# One switching time or many

A capacitor charging through a resistor has one time constant, and after that time it has covered 63% of the way. A ferroelectric whose polarisation is reversed by a constant field can behave much the same. In the Kolmogorov–Avrami–Ishibashi (KAI) limit, with growing domains, the switched share is $1-e^{-(t/t_1)^2}$, with a single switching time $t_1$. The figure starts from this limit and gives the regions of a model hafnia-based film more and more widely spread switching times.

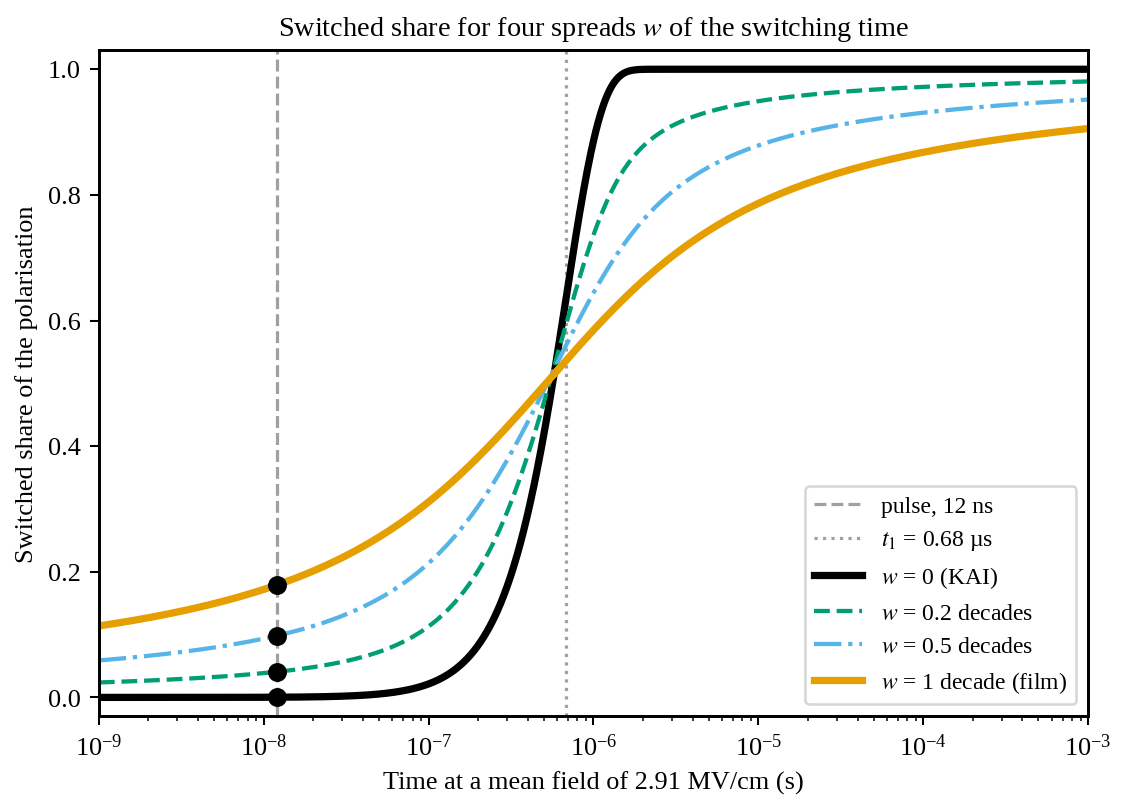

**One time.** Follow the black curve. It meets the dotted line at the capacitor's 63%, and its climb from 0.1 to 0.9 takes less than one decade of time.

**Many times.** Now go from black to teal, light blue and orange. Each region still obeys the black curve's law, but with its own switching time. On the logarithmic time axis these times follow a Lorentzian distribution of half-width $w$, in decades. The halfway point hardly moves: all four curves cross close together, just left of the dotted line. What changes is how far the switching stretches to either side.

**The early tail.** Far from $t_1$, a Lorentzian leaves a share of about $w/(\pi d)$ beyond a distance of $d$ decades. The 12 ns pulse ends $d\approx1.75$ decades before $t_1$. For $w=0.5$ this gives $0.5/(1.75\,\pi)\approx0.09$, close to the light-blue curve's dot. Doubling $w$ should nearly double the share; check this at the orange curve's dot. The KAI limit gives only $(12/680)^2\approx0.0003$ here.

**The late tail.** The same rule gives the share still unswitched. At the right-hand edge, $d\approx3.2$; compare $1/(3.2\,\pi)$ with the gap between orange and 1. To halve that gap, $d$ must double, which moves the time from 1 ms to more than a second. A capacitor halves its remaining gap in equal steps of time; this film needs ever longer ones. That slow finish comes from the Lorentzian assumed in the model; a distribution with thinner tails would finish sooner.

Time and hardware: the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
